# Stress relaxation of a creeping indium seal in a compliant fixture

A seal is sheared by a fixed total displacement and then left alone. Creep in the seal converts elastic deformation into permanent deformation, and the stress falls. For a shear creep rate $B\tau^n$ with $n>1$, the stress follows

$$
\tau(t)=\tau_0\left[1+(n-1)\,M B\,\tau_0^{\,n-1}\,t\right]^{-1/(n-1)} .
$$

Here $\tau_0$ is the stress just after loading and $M$ is an effective modulus that combines the elasticity of the seal with that of the fixture. This page derives $M$, then the law, then its consequences.

## 1. Premises and conventions

An indium layer of thickness $h$ and area $A$ joins two parallel plates. The lower plate is fixed. The upper plate is pulled sideways through a linear spring of stiffness $K$ (force per displacement), which represents the fixture. The far end of the spring is displaced by $\Delta>0$ at $t=0$ and held there.

1. **Rigid plates, uniform shear.** The plates do not deform, and the layer carries one shear stress $\tau$ and one engineering shear strain $\gamma$. The upper plate therefore moves by $u=h\gamma$.
2. **Small strain.** $h$ and $A$ are constant.
3. **Quasi-static loading.** Inertia is left out, so the spring force equals the force on the layer, $F=A\tau$.
4. **Additive strains.** $\gamma=\gamma_e+\gamma_c$, with elastic part $\gamma_e=\tau/G$ and creep part $\gamma_c$. There is no other inelastic strain.
5. **Steady power-law creep.** For $\tau>0$,
$$\dot\gamma_c=B\tau^n,\qquad n>1,$$
with $B$ and $n$ constant in time. The temperature is held constant. The unit of $B$ is stress$^{-n}$ time$^{-1}$.
6. **Sudden loading.** The displacement is applied in a step, so $\gamma_c(0)=0$.

## 2. The effective modulus

The total displacement is the movement of the upper plate plus the stretch of the spring:

$$
\Delta=h\gamma+\frac{F}{K}.
$$

Insert $\gamma=\tau/G+\gamma_c$ and $F=A\tau$, then divide by $h$:

$$
\frac{\Delta}{h}=\frac{\tau}{G}+\gamma_c+\frac{A\tau}{Kh}.
$$

The two terms proportional to $\tau$ combine. With

$$
\boxed{\;\frac1M=\frac1G+\frac{A}{Kh}\;}\qquad\text{and}\qquad \Gamma=\frac{\Delta}{h},
$$

the constraint becomes

$$
\Gamma=\frac{\tau}{M}+\gamma_c .
$$

Compliances add because the seal and the spring carry the same force. Since $A/(Kh)>0$, a spring of finite stiffness gives $M<G$. In the limit $K\to\infty$, $M\to G$.

At $t=0$ the creep strain is zero, so the initial stress is

$$
\tau_0=M\Gamma .
$$

## 3. The differential equation

The displacement is held, so $\Gamma$ is constant. Differentiating the constraint with respect to time gives

$$
0=\frac{\dot\tau}{M}+\dot\gamma_c .
$$

With the creep law this is

$$
\dot\tau=-MB\,\tau^n,\qquad \tau(0)=\tau_0>0 .
$$

The minus sign says that every increment of creep strain removes an equal increment of $\tau/M$.

## 4. Integration

While $\tau>0$, division by $\tau^n$ is allowed:

$$
\tau^{-n}\,\frac{d\tau}{dt}=-MB .
$$

Integrate from time $0$ to time $t$. Because $n\neq1$,

$$
\int_{\tau_0}^{\tau(t)}s^{-n}\,ds=\frac{\tau(t)^{1-n}-\tau_0^{1-n}}{1-n}=-MBt .
$$

Multiply by $1-n=-(n-1)$:

$$
\tau(t)^{1-n}=\tau_0^{1-n}+(n-1)MBt .
$$

Take $\tau_0^{1-n}$ out of the right-hand side:

$$
\tau(t)^{1-n}=\tau_0^{1-n}\left[1+(n-1)MB\tau_0^{n-1}t\right].
$$

Both sides are positive. Raising them to the power $1/(1-n)=-1/(n-1)$ gives

$$
\boxed{\;\tau(t)=\tau_0\left[1+(n-1)MB\tau_0^{n-1}t\right]^{-1/(n-1)}\;}
$$

The bracket is at least 1 for $t\ge0$, so $\tau$ stays positive and the division by $\tau^n$ was justified at all these times. The function $\tau^n$ has a continuous derivative for $\tau>0$, so the solution through $\tau_0$ is unique.

It is convenient to define the initial relaxation time

$$
t_*=\frac{1}{MB\tau_0^{n-1}},\qquad\text{so that}\qquad
\frac{\tau}{\tau_0}=\left[1+(n-1)\frac{t}{t_*}\right]^{-1/(n-1)} .
$$

From the differential equation, $\dot\tau(0)=-\tau_0/t_*$. The tangent to the curve at $t=0$ therefore reaches zero stress at $t=t_*$.

## 5. Consequences

### Time to reach a given stress

Set $\tau=f\tau_0$ with $0<f<1$ and solve for $t$:

$$
t_f=t_*\,\frac{f^{-(n-1)}-1}{n-1}.
$$

For the first halving, $f=1/2$ and

$$
t_{1/2}=t_*\,\frac{2^{n-1}-1}{n-1}.
$$

The second halving starts from $\tau_0/2$. Its relaxation time follows from $t_*$ by replacing $\tau_0$ with $\tau_0/2$, which multiplies it by $2^{n-1}$. Each halving thus takes $2^{n-1}$ times as long as the one before.

### Long times

For $t>0$, the bracket exceeds its second term. Since the exponent $-1/(n-1)$ is negative,

$$
\tau(t)<\tau_\infty(t)=\left[(n-1)MBt\right]^{-1/(n-1)} .
$$

The initial stress has cancelled from this bound. The ratio is

$$
\frac{\tau}{\tau_\infty}=\left[1+\frac{t_*}{(n-1)t}\right]^{-1/(n-1)}\longrightarrow1
\qquad (t\to\infty).
$$

Seals with equal $M$, $B$ and $n$ therefore approach the same curve, whatever their starting stress.

### The limit of linear creep

Put $p=n-1$ and let $p\to0^+$ at fixed $t$ and $B$. The logarithm of the stress ratio is

$$
\ln\frac{\tau}{\tau_0}=-\frac1p\ln\left(1+p\,MB\tau_0^{\,p}t\right).
$$

Because $\ln(1+z)/z\to1$ as $z\to0$, and $\tau_0^{\,p}\to1$ for a stress expressed as a number in a fixed unit, the right-hand side tends to $-MBt$. The power law turns into the exponential $\tau=\tau_0e^{-MBt}$, which is the solution of $\dot\tau=-MB\tau$.

### The seal keeps shearing

Fixed total displacement does not mean fixed seal strain. From the displacement balance,

$$
\gamma(t)=\Gamma-\frac{A\,\tau(t)}{Kh}.
$$

As $\tau$ falls, the spring shortens and pulls the upper plate further. The seal strain rises from $\tau_0/G$ towards $\Gamma$. The creep strain is $\gamma_c=(\tau_0-\tau)/M$, and it also tends to $\Gamma$.

### Energy balance

The elastic energy of seal and spring together, per volume $Ah$ of the seal, is

$$
w=\frac{\tau^2}{2G}+\frac{1}{Ah}\,\frac{(A\tau)^2}{2K}=\frac{\tau^2}{2M}.
$$

The energy dissipated by creep per volume is

$$
\int_0^t\tau\dot\gamma_c\,dt'=-\frac1M\int_0^t\tau\dot\tau\,dt'=\frac{\tau_0^2-\tau^2}{2M}.
$$

This equals the loss of elastic energy. It has to, because the held end of the spring does not move and no external work is done.

### Extracting the creep constant from a relaxation curve

By the integrated equation, a plot of $\tau^{1-n}$ against $t$ is a straight line of slope $(n-1)MB$. The slope yields the product $MB$, so $B$ requires a value of $M$. If $G$ is inserted in place of $M$, the extracted constant is

$$
B_{\text{app}}=\frac{M}{G}\,B<B .
$$

The error is a constant factor. It leaves the line straight, so the quality of the fit does not reveal it.

## 6. Stiffer or softer fixture at the same displacement

With $\tau_0=M\Gamma$, the relaxation time becomes

$$
t_*=\frac{1}{B\,M^n\,\Gamma^{n-1}} .
$$

A stiffer fixture has a larger $M$. At equal $\Delta$ and $h$ it starts at a higher stress and has a shorter $t_*$. To see which seal carries more stress later, compare two moduli $M_1>M_2$ with the same $\Gamma$, $B$ and $n$. The integrated equation gives

$$
\tau_1^{1-n}-\tau_2^{1-n}
=\Gamma^{1-n}\left(M_1^{1-n}-M_2^{1-n}\right)+(n-1)B(M_1-M_2)\,t .
$$

The first term on the right is negative, because $M^{1-n}$ decreases with $M$. The second grows linearly from zero. The sum therefore changes sign once, at

$$
t_\times=\frac{\Gamma^{1-n}\left(M_2^{1-n}-M_1^{1-n}\right)}{(n-1)B(M_1-M_2)} .
$$

Since $\tau^{1-n}$ decreases with $\tau$, a negative left-hand side means $\tau_1>\tau_2$. The seal in the stiffer fixture carries the higher stress before $t_\times$ and the lower stress after it.

## 7. If the creep law is given for tension

The constant $B$ above belongs to shear. Suppose instead that the uniaxial law $\dot\varepsilon=B_u\sigma^n$ is given. For an isotropic, incompressible material with a von Mises flow rule,

$$
\dot\varepsilon_{ij}=\frac32B_u\,\sigma_e^{\,n-1}s_{ij},\qquad
\sigma_e=\sqrt{\tfrac32 s_{ij}s_{ij}},
$$

where $s_{ij}$ is the deviatoric stress and repeated indices are summed. In uniaxial tension $s_{11}=2\sigma/3$ and $\sigma_e=\sigma$, which returns the uniaxial law.

In simple shear the nonzero components are $s_{12}=s_{21}=\tau$. Then $s_{ij}s_{ij}=2\tau^2$ and $\sigma_e=\sqrt3\,\tau$. The engineering shear rate is twice the tensor component:

$$
\dot\gamma_c=2\dot\varepsilon_{12}=3B_u(\sqrt3\,\tau)^{n-1}\tau=3^{(n+1)/2}B_u\,\tau^n .
$$

Hence $B=3^{(n+1)/2}B_u$. This is the value to insert in the relaxation law for shear.

## 8. Numerical illustration: a model indium seal

The seal has thickness $h=$ 100 μm and area $A=$ 100 mm². The displacement is $\Delta=$ 1 μm.

The remaining parameters are assumed, so the results describe the model and are not measured properties of indium:

- shear modulus $G=$ 4 GPa (assumed)
- fixture stiffness $K=$ 10⁸ N/m (assumed)
- creep exponent $n=$ 5 (assumed)
- creep rate $\dot\gamma_r=$ 10⁻⁶ s⁻¹ at the reference stress $\tau_r=$ 1 MPa (both assumed)

The last line fixes $B=\dot\gamma_r/\tau_r^{\,n}$.

**Effective modulus.** The fixture contributes $A/(Kh)$ to the compliance, which is 40 times the seal's own $1/G$. The sum gives

$M=$ 97.6 MPa, or $M/G=$ 0.0244.

**Initial stress.** The nominal strain is $\Gamma=\Delta/h=$ 1 %, so $\tau_0=M\Gamma=$ 0.976 MPa.

**Relaxation time.** Inserting $B$ into the definition of $t_*$ gives

$$
t_*=\frac{\tau_0}{M\dot\gamma_r}\left(\frac{\tau_r}{\tau_0}\right)^{n},
$$

with the value $t_*=$ 1.13 × 10⁴ s. The stress has halved after $t_{1/2}=$ 4.24 × 10⁴ s. The second halving takes 16 times as long as the first.

**Comparison with a softer fixture.** Let a second, identical seal sit in a fixture of stiffness $K/2$ at the same $\Delta$. Its effective modulus is $M_2=$ 49.4 MPa and its initial stress is 0.494 MPa. The table follows from the relaxation law and from $\gamma=\Gamma-A\tau/(Kh)$.

| Time (s) | Stress, stiffness $K$ (MPa) | Seal strain, stiffness $K$ (%) | Stress, stiffness $K/2$ (MPa) |
|---|---|---|---|
| 0 | 0.976 | 0.0244 | 0.494 |
| 10⁴ | 0.669 | 0.331 | 0.480 |
| 10⁵ | 0.397 | 0.603 | 0.407 |
| 10⁶ | 0.225 | 0.775 | 0.261 |

With $M_1=M$ and $B=\dot\gamma_r/\tau_r^{\,n}$, the crossing time of Section 6 reads

$$
t_\times=\frac{\tau_r\left[(\tau_{0,2}/\tau_r)^{1-n}-(\tau_{0,1}/\tau_r)^{1-n}\right]}{(n-1)\,\dot\gamma_r\,(M_1-M_2)},
$$

where $\tau_{0,1}$ and $\tau_{0,2}$ are the two initial stresses. Its value is $t_\times=$ 8.15 × 10⁴ s. This lies between the second and third rows of the table, where the order of the two stresses reverses: the seal that started at the lower stress ends at the higher one.

The shear stress $\tau$ in the two seals is plotted against time on a logarithmic axis, with $\Delta=$ 1 μm, $n=$ 5 and all other seal parameters held at the values above. The seal in the stiffer fixture starts higher but relaxes sooner, and its curve falls below the other at $t_\times$, marked by the vertical line.

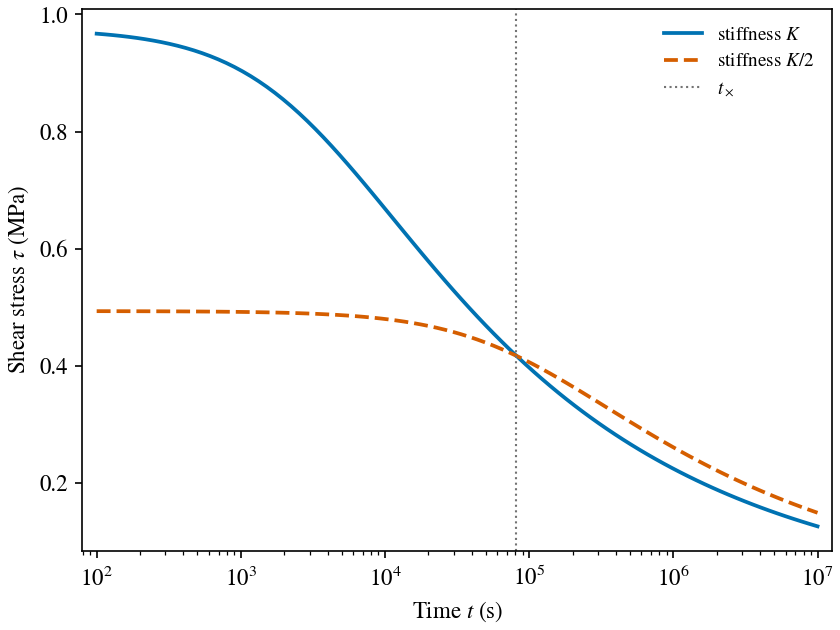

